Frictional loss per cycle in ultrasonic partial slip: limits and scaling

An Au stud pressed on a Pd finish and driven sideways with a small force slips in a ring at the contact edge while the centre sticks. The energy lost per cycle in that ring grows as the cube of the force amplitude. This page derives the cube law, its corrections, and its change into gross sliding.

1. Premises and symbols

P is the constant normal load, Q the amplitude of the alternating tangential force, a the Hertz contact radius, μ the friction coefficient, G the shear modulus and ν Poisson's ratio. Body 1 is Au and body 2 is Pd. Abbreviations:

S = μP, q = Q/S, C = C₁ + C₂, Cᵢ = (2 − νᵢ)/Gᵢ

The premises are:
• Both bodies are smooth, isotropic, linear elastic half-spaces, and inertia is left out.
• Coulomb friction acts point by point with one constant μ, parallel to the applied force. The small transverse slip is ignored (the Cattaneo–Mindlin assumption).
• Shear traction does not alter the pressure, and pressure causes no relative tangential motion.
• The contact patch stays the same through the cycle.

2. Dimensional analysis

Friction enters through the limit μp(r), so μ and P appear together as S once a is fixed. The loss W then depends on Q, S, a and C. These five quantities contain two independent dimensions, force and length, which leaves three groups: Wa/(S²C), Q/S and SC/a².

Linear elasticity removes the third group. Take fixed tractions that act along the applied force and depend only on r. Averaged round a circle about the contact centre, the factor (1 − ν) + ν cos²φ in Cerruti's solution (section 3) becomes (2 − ν)/2. The relative displacement along the force, averaged in this way, is therefore proportional to C, and so is the work. Therefore

W = (S²C/a) F(q)

An estimate of the slip ring gives the power of q. The ring width is of order aq. The Hertz pressure rises as the square root of distance from the edge, so the friction traction there scales as (S/a²)q^(1/2). Slip averaged round a circle scales as C × traction × width, or (CS/a)q^(3/2), and the ring area as a²q. Traction × slip × area gives (S²C/a)q³. The factor needs the full solution.

3. First loading

Let a traction t₀√(1 − r²/a²) act along x. Cerruti's solution gives the surface displacement at distance s from a unit force as [(1 − ν) + ν cos²φ]/(2πGs), with φ measured from x. Integrate in polar coordinates about the field point. The factor s in the area element cancels 1/s, and each chord of half-length h contributes πt₀h²/(2a), where h² = a² − (x sin φ − y cos φ)². Integrating φ from 0 to π gives

uₓ = [πt₀/(32Ga)] [4(2 − ν)a² − (4 − 3ν)x² − (4 − ν)y²]

Full sliding has t₀ = 3S/(2πa²). For partial slip, subtract a similar traction of radius c and peak t₀c/a. The x² and y² terms then cancel for r < c, so this disc moves rigidly and sticks. Outside it the traction equals μp. The total force is S(1 − c³/a³), hence

c/a = (1 − q)^(1/3)

The displacement of the stuck disc, summed over both bodies, is

δ = D g(q), g(q) = 1 − (1 − q)^(2/3), D = 3SC/(16a)

D is the displacement at which the whole contact begins to slide.

4. The closed cycle

When the force turns back from +Q, the edge traction must change from +μp to −μp, a change of 2μp. The change in displacement therefore follows the first-loading law with S and D doubled. At an instantaneous force Q′,

δ(falling) = D g(q) − 2D g[(Q − Q′)/(2S)]
δ(rising) = −D g(q) + 2D g[(Q + Q′)/(2S)]

The area between the branches is the loss:

W = DS [4q g(q) − 8∫₀^q g(u) du]

Doing the integral gives

F(q) = (9/10) { 1 − (1 − q)^(5/3) − (5q/6)[1 + (1 − q)^(2/3)] }, 0 ≤ q ≤ 1

5. Small and large force amplitude

Small Q. Write g = Σ gₙqⁿ. Then g₁ = 2/3, g₂ = 1/9, g₃ = 4/81, and gₙ₊₁/gₙ = (n − 2/3)/(n + 1) is positive. The loop area becomes DS Σ 4gₙ[(n − 1)/(n + 1)]qⁿ⁺¹. The n = 1 term, which is the linear spring, drops out. The next two terms give

W = [Q³/(36aμP)] [(2 − ν₁)/G₁ + (2 − ν₂)/G₂] × [1 + 2Q/(3μP) + …]

All later terms are positive, so the cube law is a lower bound for 0 < q < 1.

Q close to S. With ε = 1 − q the same F becomes

F = (3/20)[1 − 5ε^(2/3) + 5ε − ε^(5/3)]

The loss tends to 3S²C/(20a), which is 27/5 times the value of the cube law at q = 1. The leading correction is −5ε^(2/3), so the loss rises with infinite slope at the onset of sliding.

Crossovers in q:
• The full loss exceeds the cube law by one tenth at q = 0.136.
• It is twice the cube law at q = 0.711.
• The leading correction to the sliding limit falls to one tenth at ε = 0.00283.

6. The other parameters at fixed force amplitude

Friction μ, with P and a fixed. For large μ, W falls as 1/μ, with the correction factor 1 + 2Q/(3μP). As μ falls towards Q/P, W rises to (3Q²C/20a)[1 − 5ε^(2/3)]. Below Q/P the contact cannot carry the force amplitude.

Load P, with crown radius R fixed. Hertz theory gives

a = [3PR/(4E*)]^(1/3), 1/E* = (1 − ν₁)/(2G₁) + (1 − ν₂)/(2G₂)

For large P the loss falls as P^(−4/3), again with the factor 1 + 2Q/(3μP). The lower end is P = Q/μ, where the sliding limit of section 5 applies.

Radius a, with P fixed. W varies as 1/a at every q, so there is no crossover. Through the crown radius this is R^(−1/3).

Shear modulus, with a fixed. For a very stiff body 1, C = C₂(1 + C₁/C₂), where the correction falls as 1/G₁. For a very soft body 1, C = C₁(1 + C₂/C₁), where the correction grows as G₁. The crossover is C₁ = C₂, or G₁ = G₂(2 − ν₁)/(2 − ν₂).

Poisson's ratio, with a and G fixed. Near ν = 0, Cᵢ = (2/Gᵢ)(1 − νᵢ/2). Near ν = 1/2, Cᵢ = [3/(2Gᵢ)][1 + (2/3)(1/2 − νᵢ)]. The two ends differ by a factor 4/3.

7. Fixed displacement amplitude

Suppose instead that the drive imposes a relative displacement amplitude Δ between the bodies. Let d = Δ/D. For d ≤ 1, inverting g gives q = 1 − (1 − d)^(3/2), and the loss is W = DS w(d) with

w = 4(d − 4/5) + 4(1 − d)^(3/2) − (4/5)(1 − d)^(5/2)
w = (d³/2)(1 + d/4 + …) for small d

For d ≥ 1 the extra travel slides at force S, which adds 4S(Δ − D) per cycle. Hence w = 4(d − 4/5), or

W = 4μP(Δ − 4D/5)

The crossover is Δ = D. On the two sides:

• Sticking side (small Δ, large μ, small a, large C): W = [128a²Δ³/(9μPC²)](1 + Δ/(4D) + …)
• Sliding side (large Δ, small μ, large a, small C): W = 4μPΔ[1 − 4D/(5Δ)]

The loss thus rises with μ at small μ and falls with μ at large μ. To find the peak, write W = [16aΔ²/(3C)] w/d². On the sliding side w/d² = 4(d − 4/5)/d² has its maximum 5/4 at d = 8/5. On the sticking side the power series of w starts at d³ and has positive coefficients, so w/d² rises to 4/5 at d = 1 and stays below that peak. The best friction coefficient is therefore 5/8 of the value at which D = Δ.

Load behaves similarly at fixed R. Since D grows as P^(2/3), the crossover load is P_c = P(Δ/D)^(3/2), with D taken at the reference load P. Below it W varies as P[1 − (4/5)(P/P_c)^(2/3)], which peaks at P = (3/4)^(3/2)P_c. Above P_c the loss falls, tending to P^(−1/3).

8. Numbers for an Au stud on Pd

The model has a load of 10 mN, an assumed friction coefficient of 0.5 and an assumed crown radius of 1 mm on the flattened stud. The Pd finish is treated as a half-space, so layers beneath it do not enter.

The elastic constants are room-temperature compiled values (Blaschke):

Metal | C11 (GPa) | C12 (GPa) | C44 (GPa)
Au | 192.44 | 162.98 | 42
Pd | 227.1 | 176.04 | 71.73

Each metal is modelled as a randomly oriented polycrystal. With the bulk modulus B = (C11 + 2C12)/3 and H = C11 − C12, the Voigt and Reuss shear moduli are

G_V = (H + 3C44)/5, G_R = 5H C44/(4C44 + 3H)

Their mean, the Hill value, is used for G, and ν = (3B − 2G)/(6B + 2G).

Metal | G (GPa) | ν
Au | 27.6 | 0.424
Pd | 47.4 | 0.386

These give C = 0.0911 GPa⁻¹. Using G_V or G_R throughout gives 0.0815 or 0.103 GPa⁻¹.

The premise that pressure and shear are uncoupled sets Dundurs' parameter β to zero, where

β = (1/2)[(1 − 2ν₁)/G₁ − (1 − 2ν₂)/G₂]/[(1 − ν₁)/G₁ + (1 − ν₂)/G₂]

The moduli above give β = 0.010.

The contact has:
• radius a = 5.02 µm
• peak pressure 3P/(2πa²) = 189 MPa, taken to be elastic
• friction limit S = 5 mN
• sliding onset D = 17.0 nm

Loss at fixed force amplitude:

Q (mN) | q | cube law (pJ) | full loss (pJ) | full/cube
0.5 | 0.10 | 0.0126 | 0.0135 | 1.07
1 | 0.20 | 0.101 | 0.116 | 1.16
2 | 0.40 | 0.806 | 1.11 | 1.37
4 | 0.80 | 6.45 | 15.1 | 2.34

At Q = 1 mN and a drive frequency of 100 kHz, the mean frictional power is 11.6 nW. At the onset of sliding the loss per cycle is 68.0 pJ.

For an imposed displacement amplitude of 20 nm, Δ exceeds D and the contact slides. The loss is 128 pJ per cycle. With the other inputs held, the crossovers and peaks are:

Parameter | Crossover | Peak loss at
μ | 0.588 | 0.368
P (mN), R fixed | 12.8 | 8.29
a (µm), P fixed | 4.27 | no peak; W rises to 4μPΔ

These numbers belong to the model, since they rest on the assumed μ and R.

The loss peaks at μ = 0.368, on the sliding side of the crossover Δ = D, when the loss per cycle is plotted against the friction coefficient for an imposed Δ = 20 nm, with P = 10 mN and a = 5.02 µm held fixed. Towards small μ the full loss approaches the sliding limit 4μPΔ, and towards large μ it approaches the leading sticking term 128a²Δ³/(9μPC²).

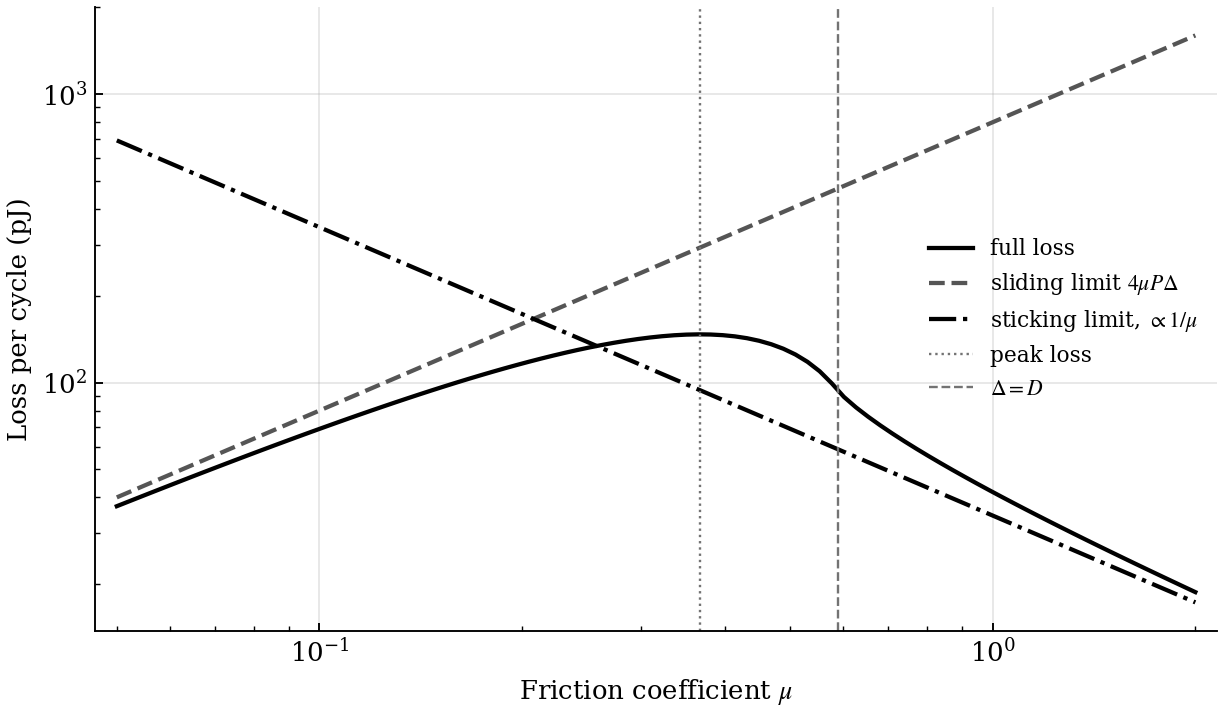

9. Choosing the formula

First decide whether force or displacement is imposed. For an imposed force, compute q = Q/(μP). Up to q = 0.136, the cube law underestimates the full loss by no more than one part in eleven; above that, use F(q). For an imposed displacement, compare Δ with D = 3μPC/(16a). If Δ is larger, the loss is 4μP(Δ − 4D/5); if it is smaller, use w(d).